INFERRING PRECURSOR UPTAKE AND VALVE DELAY FROM COATED DEPTH IN A THROUGH-SILICON VIA

1. The problem

A blind cylindrical through-silicon via has diameter d = 5 µm and depth L = 50 µm. It is lined with SiO₂ by atomic layer deposition. Each cycle has a silicon precursor exposure of duration t, a purge, and an oxidant exposure long enough to restore the reactive sites on all surfaces of the via. The precursor exposure is kept short, so that it coats the walls down to a depth ℓ and leaves the rest bare.

The depth ℓ is read on a cross-section as the place where the film has half the thickness it has near the mouth. Each exposure time has its own sample. The readings below are made up for this exercise and rounded as data are.

t (ms) | ℓ (µm)
80 | 12.9
150 | 22.1
250 | 32.3
350 | 39.7
450 | 46.6

Every depth has an independent standard error of 0.3 µm. The times are taken as exact. The diameter has a standard error of 0.05 µm, common to all readings. The precursor pressure is P = 0.1 Pa with a standard error of 0.003 Pa, also common to all readings. The temperature is T = 500 K. No carrier gas is present during the exposure. The model precursor has an assumed molecular mass m = 220 amu.

One more reading is kept out of the fit: the floor of the via reaches full film thickness at an exposure of 535 ms, with a standard error of 8 ms.

Find two parameters and one prediction:

• K, the number of precursor molecules that a unit area takes up in one saturated exposure. (After a number, K means kelvin.)
• t₀, the delay between the valve command and the arrival of precursor at the via.
• t_full, the exposure that coats both walls and floor.

2. Premises of the model

(a) Molecules collide with the walls and not with each other. For hard spheres of assumed diameter s = 0.8 nm the mean free path kT/(√2 π s² P) is 24.3 mm, which is longer than the via is deep.

(b) Coated wall is inert and re-emits molecules diffusely. Bare surface takes up every molecule that strikes it until it holds K molecules per unit area.

(c) The boundary between coated and bare wall is sharp. All molecules that pass this front are counted as uptake at the front. The floor is therefore counted last, after the walls.

(d) The flux onto the plane of the mouth is zero until t₀ and has the steady value F afterwards.

(e) The diameter stays at d through all cycles, and the gas flow is in a steady state for each position of the front.

For a gas at rest with a Maxwell distribution, the flux onto a plane is the density P/(kT) times the mean of the positive velocity component, with the negative ones counted as zero. The integral gives

F = P / √(2π m k T).

Here F = 794 molecules per nm² and second.

3. Transmission to the front

Let x = ℓ/d be the coated depth in diameters, n the gas density, v̄ the mean molecular speed, and J the net flux down the hole per unit cross-section. In the diffusion description the downward and upward one-way fluxes are

J₊ = n v̄/4 + J/2,
J₋ = n v̄/4 − J/2.

Their difference is J. At the mouth the downward flux is the one supplied by the chamber, so J₊ = F. At the front nothing returns, so J₋ = 0. Between the two, Knudsen diffusion in a circular tube with diffuse walls has the coefficient D = d v̄/3, so

J = (d v̄/3) (n_mouth − n_front)/ℓ.

Multiply by 3x/4 to get

(n_mouth − n_front) v̄/4 = (3x/4) J.

The two boundary conditions give n_mouth v̄/4 = F − J/2 and n_front v̄/4 = J/2. Their difference is F − J. Hence F − J = (3x/4) J, and

J/F = 1/(1 + 3x/4).

This is the approximate transmission used below. The 1 in the denominator is the entrance term. It keeps J equal to F at zero depth, where the tube has no resistance.

4. From transmission to exposure

In a time dt the front moves by dℓ and covers the wall area π d dℓ. The molecules for this come through the cross-section π d²/4:

K π d dℓ = J (π d²/4) dt.

Insert J and write dℓ = d dx:

(F/K) dt = 4 (1 + 3x/4) dx = (4 + 3x) dx.

Integrate from the mouth to x, with the clock starting at t₀:

F (t − t₀)/K = g(x), g(x) = 4x + (3/2) x².   (wall law)

When the front reaches the floor, x equals the aspect ratio a = L/d. The floor has the same area as the cross-section, so it needs K molecules per unit cross-section, which arrive with the flux F/(1 + 3a/4). This adds 1 + 3a/4 to the scaled exposure. The sum is Gordon's exposure formula with entrance and bottom terms:

F (t_full − t₀)/K = 1 + (19/4) a + (3/2) a².   (full coating)

The linear coefficient 19/4 is made of 4 from the walls and 3/4 from the floor.

5. Making the fit linear

The wall law contains K and F as a ratio. Define u = F/K, the rate at which scaled exposure accumulates. For reading i, with xᵢ = ℓᵢ/d and yᵢ = g(xᵢ),

yᵢ = u (tᵢ − t₀).

A plot of y against t is therefore a straight line with slope u that crosses y = 0 at t₀. One reading fixes a relation between u and t₀. Two readings at different times fix both, and further readings test the line.

The depth error σ_ℓ carries over to y through the derivative g′(x) = 4 + 3x. To first order,

σᵢ = (4 + 3xᵢ) σ_ℓ/d.

The errors in y grow with depth even though the errors in ℓ are equal. Each reading therefore gets the weight wᵢ = 1/σᵢ². The weights are computed from the measured depths and then treated as fixed numbers.

Define the weighted means and the weighted spread of the times:

S = Σ wᵢ,
t̄ = Σ wᵢ tᵢ / S,
ȳ = Σ wᵢ yᵢ / S,
Q = Σ wᵢ (tᵢ − t̄)².

Minimising the sum of wᵢ [yᵢ − u (tᵢ − t₀)]² gives

u = Σ wᵢ (tᵢ − t̄) yᵢ / Q,
t₀ = t̄ − ȳ/u.

6. The fit in numbers

The last column is the residual yᵢ − u (tᵢ − t₀) divided by σᵢ.

t (ms) | x | y | σ | residual/σ
80 | 2.58 | 20.3 | 0.70 | 0.35
150 | 4.42 | 47.0 | 1.04 | -0.83
250 | 6.46 | 88.4 | 1.40 | 0.64
350 | 7.94 | 126.3 | 1.67 | -0.54
450 | 9.32 | 167.6 | 1.92 | 0.34

The weighted means are t̄ = 165.4 ms and ȳ = 53.97. The parameters are

u = 0.397 per ms,
1/u = K/F = 2.52 ms,
t₀ = 29.5 ms,
K = F/u = 2.00 molecules per nm².

The squares of the scaled residuals add up to 1.63. Five readings less two fitted parameters leave 3 degrees of freedom, so the expected sum is 3 if the model and the stated errors hold. The sum found is below that, and the readings give no reason to reject the straight line.

The value of K also checks the steady-flow part of premise (e). By the boundary condition at the mouth, n v̄/4 is F − J/2 there, and it falls towards the front. The gas in the coated part is thus less dense than the chamber gas. A tube has the volume d/4 per unit wall area, so the stored gas per unit wall area is below P d/(4kT). This bound is 9.0 × 10⁻⁶ of K. The stored gas is that small a part of what the coated wall has taken up.

7. How the depth errors carry through

Begin with one reading and a known t₀. Then K = F (t − t₀)/g(x), and a relative error in x changes K by

δK/K = −[x g′(x)/g(x)] δx/x = −[(8 + 6x)/(8 + 3x)] δx/x.

The factor in brackets rises from 1 at the mouth, where the linear term rules, towards 2 at large depth, where the quadratic term rules. A depth that is read too large makes K too small.

Now take the full fit. The slope u is a linear combination of the yᵢ with coefficients wᵢ (tᵢ − t̄)/Q, and each yᵢ has the variance 1/wᵢ. So

var(u) = Σ wᵢ (tᵢ − t̄)²/Q² = 1/Q.

In the same way var(ȳ) = 1/S. The covariance of u and ȳ is Σ wᵢ (tᵢ − t̄)/(S Q), which vanishes by the definition of t̄. The two can therefore be treated as independent.

Consider the time t_Y at which the fitted line reaches a given value Y:

t_Y = t̄ + (Y − ȳ)/u.

An error in ȳ shifts it by −δȳ/u, and an error in u shifts it by −(t_Y − t̄) δu/u. Hence

var(t_Y) = (1/u²) [1/S + (t_Y − t̄)²/Q].

This one formula serves twice. With Y = 0 it gives the error of t₀, and with Y = 1 + (19/4) a + (3/2) a² it gives the error of t_full. The second term grows with the distance from t̄, which is the price of extrapolation.

From the depth errors alone:

• relative error of u, and so of K: 1.1 percent
• error of t₀: 1.9 ms

8. How the common errors carry through

Pressure. F is proportional to P, and u and t₀ are found without P. A relative pressure error therefore passes into K in full, 3.0 percent here, and leaves t₀ and t_full unchanged. More readings at the same miscalibrated pressure would not reduce it.

Diameter. Let ln d change by δ with the weights held fixed. Every xᵢ changes by −xᵢ δ, and every yᵢ by −zᵢ δ with

zᵢ = xᵢ g′(xᵢ) = 4xᵢ + 3xᵢ².

The slope follows the yᵢ linearly, and K = F/u moves the other way:

δK/K = B δ, B = Σ wᵢ (tᵢ − t̄) zᵢ / (Q u).

The readings give B = 1.81. The diameter error thus adds 1.8 percent to the error of K.

For t_full the diameter acts in three places: on ȳ, on u, and on the aspect ratio in the target value Y. With z̄ = Σ wᵢ zᵢ / S,

δt_full = [z̄ − (19/4) a − 3a² + (Y − ȳ) B] δ/u.

The terms largely cancel. A diameter that is too large by its standard error shifts t_full by 0.097 ms, less than a tenth of the error from the depth readings. The reason can be read off the formula: a larger d lowers the scaled exposure demanded by the via, and it also lowers the rate u inferred from the data. For t₀ the same formula without the two terms in a, and with Y = 0, gives a shift of −0.18 ms.

The three contributions to K are independent, so their squares add. Pressure contributes most, diameter comes next, and the depth readings contribute least:

K = 2.00 ± 0.07 molecules per nm².

For the delay, depth and diameter errors together give

t₀ = 29.5 ± 2.0 ms.

Both values belong to the model with the assumed precursor mass. Since F varies as 1/√m, K does too; t₀ does not depend on m.

9. Prediction for walls and floor

The aspect ratio is a = 10. The full-coating formula splits into three parts, each of which becomes a time when divided by u.

part | scaled exposure | time (ms)
wall, quadratic term (3/2) a² | 150.0 | 378
wall, entrance term 4a | 40.0 | 101
floor, 1 + 3a/4 | 8.5 | 21
sum | 198.5 | 500

Adding the delay and combining the depth and diameter errors gives

t_full = 530 ± 4 ms.

The walls alone are complete at 508 ms. This is later than the longest exposure in the fit, so all five depth readings belong to the wall law, as the fit required.

The floor reading that was kept out is 535 ± 8 ms. It differs from the prediction by 5.4 ms, while the combined standard error of the two is 9.0 ms. The floor reading therefore agrees with the parameters found from the walls.

The floor reading is compared here with the line y = u (t − t₀) fitted to the five wall readings alone, for d = 5 µm and L = 50 µm. The wall readings are drawn at yᵢ = g(xᵢ), and the floor reading at the full-coating value 1 + (19/4) a + (3/2) a². The wall readings follow the line, and the floor reading lies close to its continuation beyond the longest fitted exposure.

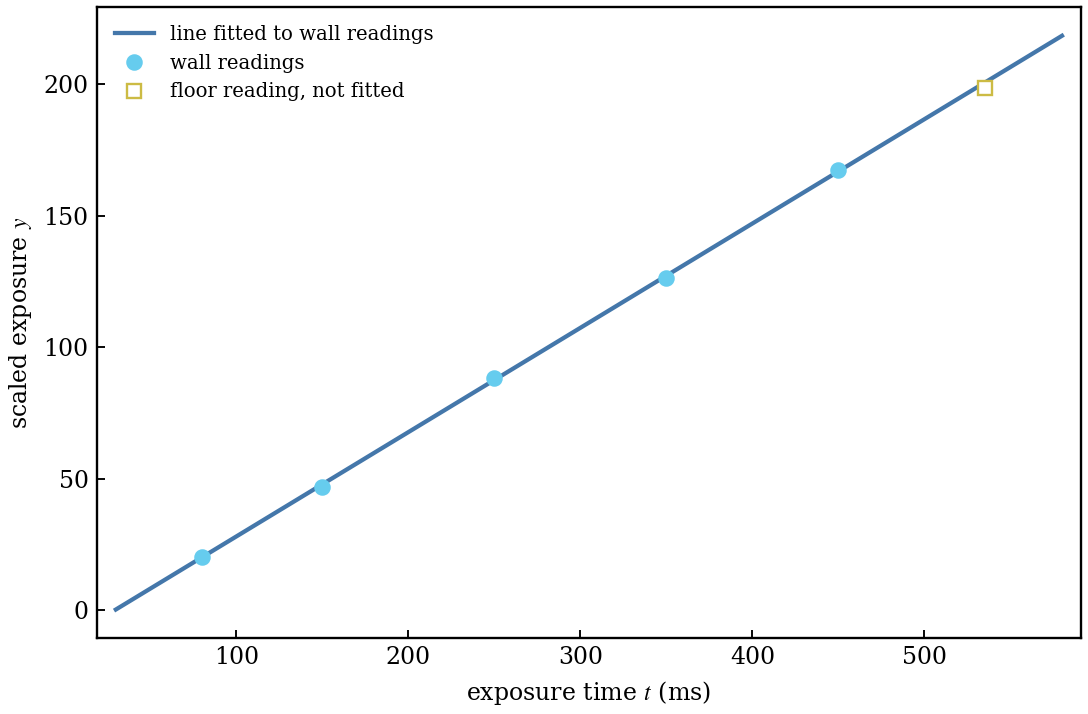

10. Using the parameters at another pressure

Suppose the pressure is doubled at the same temperature and the delay t₀ stays the same. F doubles, K is unchanged, and so u doubles. The exposure for full coating becomes

t₀ + [1 + (19/4) a + (3/2) a²]/(2u) = 280 ms.

This is more than half of the former t_full, because the delay does not shrink with the rest. The absolute pressure is not needed for this step. The ratio of the two pressures is enough, and a calibration factor common to both cancels.